\section*{Contact-line pull and Laplace pressure on a resist line beside a wide space}

\subsection*{Question}

After development and rinse, a short ArF resist line of height $H=120$ nm and width $w=40$ nm stands on a rigid substrate. The space on one side, of width $S=240$ nm, is filled with rinse liquid up to the top of the line. The space on the other side is dry. Resist and liquid are model materials with assumed parameters: Young's modulus $E=4$ GPa, Poisson's ratio $\nu=0.35$, surface tension $\gamma=0.07$ N/m and contact angle $\theta=40^\circ$. All numerical results belong to this model.

\textbf{(a)} Derive the tip deflection $\delta_p$ caused by the Laplace pressure, the tip deflection $\delta_F$ caused by the pull of the contact line, and the ratio $R=\delta_F/\delta_p$. Evaluate them in this reference state.

Each of the following changes starts from the reference state. Predict the response of the total tip deflection by reasoning, then calculate its size.

\textbf{(b)} The space is widened to 360 nm.

\textbf{(c)} The height is reduced to 90 nm, with the space still filled to the top.

\textbf{(d)} The line is thickened to 50 nm at the same space width.

\textbf{(e)} The contact angle is raised at fixed $\gamma$ to an assumed $70^\circ$, and then to a right angle. Repeat the first step for a narrow space of 60 nm.

\textbf{(f)} The surface tension is lowered to an assumed 0.06 N/m, (i) at fixed contact angle and (ii) at fixed surface energies of the solid.

\textbf{(g)} The contact line recedes to a height of 90 nm on the unchanged line.

\textbf{(h)} The space on the other side, of width 120 nm, is also filled to the top.

\subsection*{Premises and conventions}

The solution holds under five premises.

\begin{enumerate}
\item The line is a wall of rectangular cross-section, uniform along its length and clamped at its foot; ``short'' refers to its height. It bends in plane strain as a linear elastic Euler--Bernoulli plate, without shear deformation, and its flexural rigidity is
\begin{equation}
D=\frac{E w^3}{12(1-\nu^2)} .
\label{eq:D}
\end{equation}
\item The liquid is at rest, gravity is left out, and the gas pressure is uniform. The contact angle is measured through the liquid, is the same on both walls and lies in $0<\theta\le\pi/2$. In a space filled to the top, the contact line sits on the sidewall immediately below the upper edge.
\item Young's equation, $\gamma\cos\theta=\gamma_{sg}-\gamma_{sl}$, holds, with $\gamma_{sg}$ and $\gamma_{sl}$ the solid--gas and solid--liquid surface energies. The surface stresses of the solid are taken equal to these energies, so the forces along the wall cancel at the contact line. The line is loaded by the forces normal to its sidewalls.
\item The loads are evaluated on the undeformed geometry, with vertical walls a distance $S$ apart.
\item The meniscus does not touch the floor of the space.
\end{enumerate}

The height $z$ is measured from the foot. Forces are per unit length of line. Forces and deflections count as positive toward the space that is filled in the reference state. A prime marks a value after a change.

\subsection*{(a) The reference state}

\paragraph{The two loads.} By the Young--Laplace law, a uniform pressure difference bends the meniscus into a circular arc. Its tangent at each wall makes the angle $\theta$ with the downward vertical, so its radius is $r=S/(2\cos\theta)$. The pressure in the liquid lies below that in the gas by
\begin{equation}
p=\frac{\gamma}{r}=\frac{2\gamma\cos\theta}{S}.
\label{eq:p}
\end{equation}
The gas on the dry face therefore pushes the line toward the liquid with the net pressure $p$ over the whole height.

The meniscus also pulls on the wall along its own tangent with the force $\gamma$. The component normal to the wall is
\begin{equation}
F=\gamma\sin\theta .
\label{eq:F}
\end{equation}
It acts at the tip and points toward the liquid, so the two loads add.

The lowest point of the arc lies below the contact line by
\begin{equation}
d=r(1-\sin\theta)=\frac{S}{2}\tan\left(\frac{\pi}{4}-\frac{\theta}{2}\right),
\label{eq:d}
\end{equation}
and premise 5 requires $d<H$. The horizontal forces on half of the meniscus confirm Eq.~\eqref{eq:F}: the tension $\gamma$ at the lowest point is balanced by the force $F$ from the wall and by the pressure acting on the projected depth $d$, and indeed $F+pd=\gamma$.

\paragraph{Bending.} A unit force at height $z$ produces the bending moment $z-s$ at each height $s<z$, and hence the curvature $(z-s)/D$. An element $\mathrm{d}s$ rotates everything above it and moves the tip by its curvature times $(H-s)\,\mathrm{d}s$. The tip deflection per unit force is thus
\begin{equation}
g(z)=\frac{1}{D}\int_0^z (z-s)(H-s)\,\mathrm{d}s=\frac{z^2(3H-z)}{6D}.
\label{eq:g}
\end{equation}
The pull acts at $z=H$, and the pressure is summed over the wall:
\begin{equation}
\delta_F=F\,g(H)=\frac{FH^3}{3D}=\frac{\gamma H^3\sin\theta}{3D},
\label{eq:dF}
\end{equation}
\begin{equation}
\delta_p=p\int_0^H g(z)\,\mathrm{d}z=\frac{pH^4}{8D}=\frac{\gamma H^4\cos\theta}{4DS}.
\label{eq:dp}
\end{equation}
For $\theta<\pi/2$ their ratio is
\begin{equation}
R=\frac{\delta_F}{\delta_p}=\frac{8}{3}\,\frac{F}{pH}=\frac{4S}{3H}\tan\theta .
\label{eq:R}
\end{equation}
Here $F/(pH)$ is the ratio of the two total forces. The factor $8/3$ measures leverage: a force at the tip deflects the line $8/3$ times as far as the same force spread evenly over the height. Both $\gamma$ and $D$ cancel, so $R$ is fixed by the shape of the space and the contact angle. The total deflection is
\begin{equation}
\delta=\delta_p(1+R)=\frac{\gamma H^3}{3D}\left(\sin\theta+\frac{3H}{4S}\cos\theta\right).
\label{eq:tot}
\end{equation}

\paragraph{Values.} The pressure is $p=0.447$ MPa, with the resultant $pH=0.0536$ N/m, and the pull is $F=0.0450$ N/m. The deflections are $\delta_p=0.476$ nm and $\delta_F=1.07$ nm, so that $R=2.24$ and $\delta=1.54$ nm. The pull is the smaller force but causes the larger deflection. The meniscus depth is $d=56.0$ nm, less than $H$ as premise 5 requires.

\paragraph{Rule for the response.} Let $f$ be the share of the deflection that is due to the pull,
\begin{equation}
f=\frac{\delta_F}{\delta}=\frac{R}{1+R}=0.691 .
\label{eq:f}
\end{equation}
If a change multiplies $\delta_p$ by $a$ and $\delta_F$ by $b$, then
\begin{equation}
\frac{\delta'}{\delta}=(1-f)\,a+f\,b,\qquad R'=\frac{b}{a}\,R ,
\label{eq:rule}
\end{equation}
where the second relation needs $a\neq0$. The response is a weighted mean of $a$ and $b$. Since $f>1/2$ here, it lies nearer to $b$ whenever the two factors differ. An estimate from the Laplace pressure alone would give $\delta'/\delta=a$.

\subsection*{(b) A wider space}

\paragraph{Reasoning.} A wider space flattens the meniscus and lowers $p$, while $F$ does not contain $S$. The deflection falls and $R$ rises. Widening by the factor $3/2$ removes one third of $\delta_p$, but $\delta_p$ is less than half of the total, so $\delta$ must fall by less than one sixth.

\paragraph{Calculation.} With $a=S/S'=2/3$ and $b=1$,
\begin{equation}
\frac{\delta'}{\delta}=f+(1-f)\frac{S}{S'}=0.897,\qquad
\frac{\partial\ln\delta}{\partial\ln S}=-(1-f)=-0.309.
\label{eq:S}
\end{equation}
The deflection falls by 10.3\,\%, and $R'=3.36$. The meniscus depth grows to 83.9 nm and remains below $H$.

Further widening is limited by premise 5. Setting $d=H$ in Eq.~\eqref{eq:d} gives the width at which the meniscus reaches the floor, and Eq.~\eqref{eq:R} gives the ratio there:
\begin{equation}
S_{\max}=\frac{2H\cos\theta}{1-\sin\theta},\qquad
R_{\max}=\frac{8\sin\theta}{3(1-\sin\theta)} .
\label{eq:Smax}
\end{equation}
The values are $S_{\max}=515$ nm and $R_{\max}=4.80$. Inserting $S_{\max}$ in Eq.~\eqref{eq:S} shows that widening within this range lowers $\delta$ by at most 16.5\,\%. In the opposite direction, $R$ drops to unity at $S=3H/(4\tan\theta)=107$ nm, and below that width the pressure gives the larger contribution.

\subsection*{(c) A lower line}

\paragraph{Reasoning.} Neither $p$ nor $F$ depends on $H$. The pull acts on a shorter cantilever, so $\delta_F$ scales as $H^3$. The pressure also loses loaded area, so $\delta_p$ scales as $H^4$. Both fall, and the pressure term falls faster, which raises $R$. For $H'/H=3/4$ the factor on $\delta$ must lie between $(3/4)^4$ and $(3/4)^3$, nearer to the cube.

\paragraph{Calculation.} The factors are $a=(H'/H)^4=0.316$ and $b=(H'/H)^3=0.422$. Hence
\begin{equation}
\frac{\delta'}{\delta}=0.389,\qquad
\frac{\partial\ln\delta}{\partial\ln H}=4(1-f)+3f=4-f=3.31.
\label{eq:H}
\end{equation}
The deflection falls by 61.1\,\%, while the ratio rises to $R'=2.98$. The depth $d$ is unchanged and is less than $H'$. Comparing Eqs.~\eqref{eq:S} and \eqref{eq:H}, a small relative reduction of the height is $(4-f)/(1-f)=4+3R=10.7$ times as effective as the same relative widening of the space.

\subsection*{(d) A thicker line}

\paragraph{Reasoning.} At fixed $S$ the width of the line enters neither load. It enters the rigidity, which divides both deflections alike. The deflection falls as $w^{-3}$, and $R$ stays the same.

\paragraph{Calculation.} From Eq.~\eqref{eq:D},
\begin{equation}
\frac{\delta'}{\delta}=a=b=\left(\frac{w}{w'}\right)^3=0.512.
\label{eq:w}
\end{equation}
The deflection falls by 48.8\,\%. Since $D$ is proportional to $E$, the same response at the original width would need a modulus of 7.81 GPa.

\subsection*{(e) A larger contact angle}

\paragraph{Reasoning.} Raising $\theta$ flattens the meniscus and turns its tension toward the wall normal. The pressure falls and the pull grows, so the weights decide the sign. A small increase $\mathrm{d}\theta$ changes $\delta_p$ by the fraction $-\tan\theta\,\mathrm{d}\theta$ and $\delta_F$ by the fraction $\cot\theta\,\mathrm{d}\theta$. Therefore
\begin{equation}
\frac{\partial\ln\delta}{\partial\theta}=f\cot\theta-(1-f)\tan\theta ,
\label{eq:dth}
\end{equation}
which is positive when $R>\tan^2\theta$. In the reference state $\tan^2\theta=0.704$ is smaller than $R=2.24$, so the deflection starts to grow although the suction weakens. In the narrow space $R=0.559$ is smaller than $\tan^2\theta$, and the deflection starts to fall.

\paragraph{Calculation.} The sine and cosine in Eq.~\eqref{eq:tot} combine into one cosine:
\begin{equation}
\delta=\frac{\gamma H^3}{3D}\sqrt{1+\left(\frac{3H}{4S}\right)^2}\,\cos(\theta-\theta_m),\qquad
\tan\theta_m=\frac{4S}{3H}.
\label{eq:thm}
\end{equation}
The deflection is largest at $\theta=\theta_m$, which is $69.4^\circ$ for the wide space. For the step to $\theta'=70^\circ$,
\begin{equation}
a=\frac{\cos\theta'}{\cos\theta}=0.446,\qquad
b=\frac{\sin\theta'}{\sin\theta}=1.46,\qquad
\frac{\delta'}{\delta}=1.15.
\label{eq:thstep}
\end{equation}
The deflection grows by 14.8\,\%, and $R'=7.33$. The pressure alone would predict a fall of 55.4\,\%, which has the wrong sign. By Eq.~\eqref{eq:d} the meniscus becomes shallower, so premise 5 remains satisfied.

At $\theta'=\pi/2$ the meniscus is flat and the Laplace pressure vanishes, but the whole tension $\gamma$ pulls sideways on the tip. Then $a=0$, $b=1/\sin\theta$ and $\delta'=\gamma H^3/(3D)=1.66$ nm. Removing the Laplace pressure in this way leaves the line deflected 7.52\,\% further than in the reference state.

For the narrow space $\theta_m=33.7^\circ$ lies below the starting angle, so the whole step runs down the falling side of the cosine. The factors $a$ and $b$ are those of Eq.~\eqref{eq:thstep}, but the weight is now $f=0.359$. The deflection goes from 2.97 nm to 2.41 nm, a fall of 18.9\,\%.

The cosine is symmetric about $\theta_m$, so a step from $\theta$ up to $\theta'$ leaves $\delta$ unchanged when $\theta_m$ lies midway between the two angles. This happens at the space width
\begin{equation}
S_0=\frac{3H}{4}\tan\frac{\theta+\theta'}{2}=129\ \mathrm{nm}.
\label{eq:S0}
\end{equation}
The step increases the deflection in wider spaces and decreases it in narrower ones.

The contact angle is varied in the plot of the total deflection, at the reference values of $\gamma$, $H$ and $D$, for the narrow space of 60 nm, the width $S_0=129$ nm and the wide space of 240 nm. The maximum moves to larger angles as the space widens, so the marked step from $\theta=40^\circ$ to $\theta'=70^\circ$ lowers $\delta$ in the narrow space, leaves it unchanged at $S_0$ and raises it in the wide space. At a right angle only the pull remains, and the three curves meet at 1.66 nm.

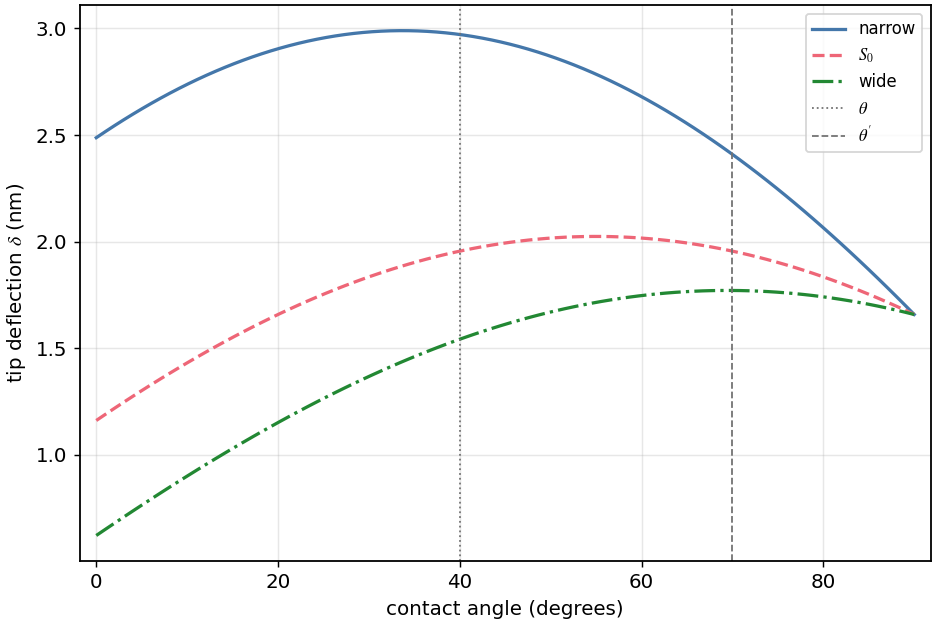

\subsection*{(f) A lower surface tension}

\paragraph{Reasoning.} In case (i) both loads are proportional to $\gamma$, so $\delta$ falls in proportion and $R$ is unchanged. In case (ii) Young's equation holds the product $\gamma\cos\theta$ fixed. The Laplace pressure then does not change, and the contact angle must decrease. Case (ii) is thus case (i) followed by a decrease of $\theta$. Since $\theta<\theta_m$, Eq.~\eqref{eq:thm} shows that this second step lowers the deflection further. Case (ii) must give the larger reduction, and all of it comes from the pull.

\paragraph{Calculation.} In case (i), $a=b=\gamma'/\gamma=0.857$, a fall of 14.3\,\%.

In case (ii), $\cos\theta'=(\gamma/\gamma')\cos\theta$. A positive angle exists because $\gamma'$ exceeds $\gamma\cos\theta=0.0536$ N/m, and its value is $\theta'=26.7^\circ$. The factors are
\begin{equation}
a=1,\qquad
b=\frac{\sqrt{\gamma'^2-\gamma^2\cos^2\theta}}{\gamma\sin\theta}=0.598,
\label{eq:young}
\end{equation}
which give $\delta'/\delta=0.722$ and $R'=1.34$. The deflection falls by 27.8\,\% at unchanged Laplace pressure. The meniscus depth becomes 74.0 nm, still less than $H$. For small changes, differentiating $F^2=\gamma^2-(\gamma_{sg}-\gamma_{sl})^2$ gives $\mathrm{d}F/F=(\mathrm{d}\gamma/\gamma)/\sin^2\theta$, so that
\begin{equation}
\left(\frac{\partial\ln\delta}{\partial\ln\gamma}\right)_{\gamma_{sg}-\gamma_{sl}}=\frac{f}{\sin^2\theta}=1.67,
\label{eq:dgam}
\end{equation}
compared with unity at fixed angle.

\subsection*{(g) A receding contact line}

\paragraph{Reasoning.} The meniscus keeps its shape as it descends, so $p$ and $F$ keep their values. The pull loses leverage, while the pressure loses both leverage and loaded area. The deflection falls and $R$ rises. With the contact line at height $h$, the wetted part bends like a whole line of height $h$, and the dry part above continues straight along the tilted tangent. Since $h$ equals the reduced height of part (c), the tip deflection must exceed the one found there.

\paragraph{Calculation.} The pull now acts at $z=h$ and the pressure on $0<z<h$. Equation~\eqref{eq:g} gives
\begin{equation}
\delta_F'=\frac{Fh^2(3H-h)}{6D},\qquad
\delta_p'=\frac{p\,h^3(4H-h)}{24D}.
\label{eq:level}
\end{equation}
With $\eta=h/H$ the factors are
\begin{equation}
a=\frac{\eta^3(4-\eta)}{3},\qquad
b=\frac{\eta^2(3-\eta)}{2},\qquad
b-a=\frac{\eta^2(1-\eta)(9-2\eta)}{6}.
\label{eq:eta}
\end{equation}
The difference is positive for $0<\eta<1$, which proves that $R$ rises. The derivatives $\mathrm{d}a/\mathrm{d}\eta=4\eta^2(3-\eta)/3$ and $\mathrm{d}b/\mathrm{d}\eta=3\eta(2-\eta)/2$ are positive as well. Among all levels $d<h\le H$, the space filled to the top therefore gives the largest deflection.

The given level has $\eta=3/4$ and satisfies $h>d$. The factors are $a=0.457$ and $b=0.633$, so $\delta'/\delta=0.579$ and $R'=3.10$. The deflection falls by 42.1\,\%, less than in part (c).

\subsection*{(h) Both spaces filled}

\paragraph{Reasoning.} The pull does not depend on the width of a space. Two menisci at the same height and with the same contact angle therefore pull with equal and opposite forces, and the larger contribution of the reference state disappears. The suctions differ, and the narrower space has the stronger one. The line must lean toward the newly filled space, so $\delta$ changes sign.

\paragraph{Calculation.} With $S_2$ the width of the second space, the net pressure is $2\gamma\cos\theta\,(1/S-1/S_2)$. Thus
\begin{equation}
a=1-\frac{S}{S_2},\qquad b=0,\qquad
\frac{\delta'}{\delta}=\frac{1-S/S_2}{1+R}.
\label{eq:both}
\end{equation}
For $S_2=S/2$ the factor is $a=-1$: the pressure load is reversed with its magnitude unchanged. The second meniscus has half the depth of the first and clears the floor. The deflection is $\delta'=-0.476$ nm, so its magnitude falls by 69.1\,\%. By Eq.~\eqref{eq:both}, the reversed deflection would match the original one in magnitude at $S_2=S/(2+R)=56.6$ nm. Filling any second space wider than this reduces the magnitude.

\subsection*{Collected results}

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $a$ & $b$ & $R'$ & $\delta'/\delta$ & $\delta'$ (nm)\\
\hline
(a) reference state & 1 & 1 & 2.24 & 1 & 1.54\\
(b) wider space & 0.667 & 1 & 3.36 & 0.897 & 1.38\\
(c) lower line & 0.316 & 0.422 & 2.98 & 0.389 & 0.600\\
(d) thicker line & 0.512 & 0.512 & 2.24 & 0.512 & 0.790\\
(e) $\theta'=70^\circ$ & 0.446 & 1.46 & 7.33 & 1.15 & 1.77\\
(e) $\theta'=\pi/2$ & 0 & 1.56 & -- & 1.08 & 1.66\\
(f) lower $\gamma$, fixed $\theta$ & 0.857 & 0.857 & 2.24 & 0.857 & 1.32\\
(f) lower $\gamma$, fixed $\gamma\cos\theta$ & 1 & 0.598 & 1.34 & 0.722 & 1.11\\
(g) receding contact line & 0.457 & 0.633 & 3.10 & 0.579 & 0.892\\
(h) both spaces filled & $-1$ & 0 & 0 & $-0.309$ & $-0.476$\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:rule}, the response differs from the estimate based on the pressure alone by $\delta'/\delta-a=f(b-a)$. That estimate gives the correct factor for the thicker line and for the lower surface tension at fixed angle, where $a=b$. It overstates the reduction obtained from a wider space, a lower line or a receding contact line. It misses the reduction at fixed $\gamma\cos\theta$ and the drop in magnitude when both spaces are filled, and it gives the wrong sign for the larger contact angles in the wide space.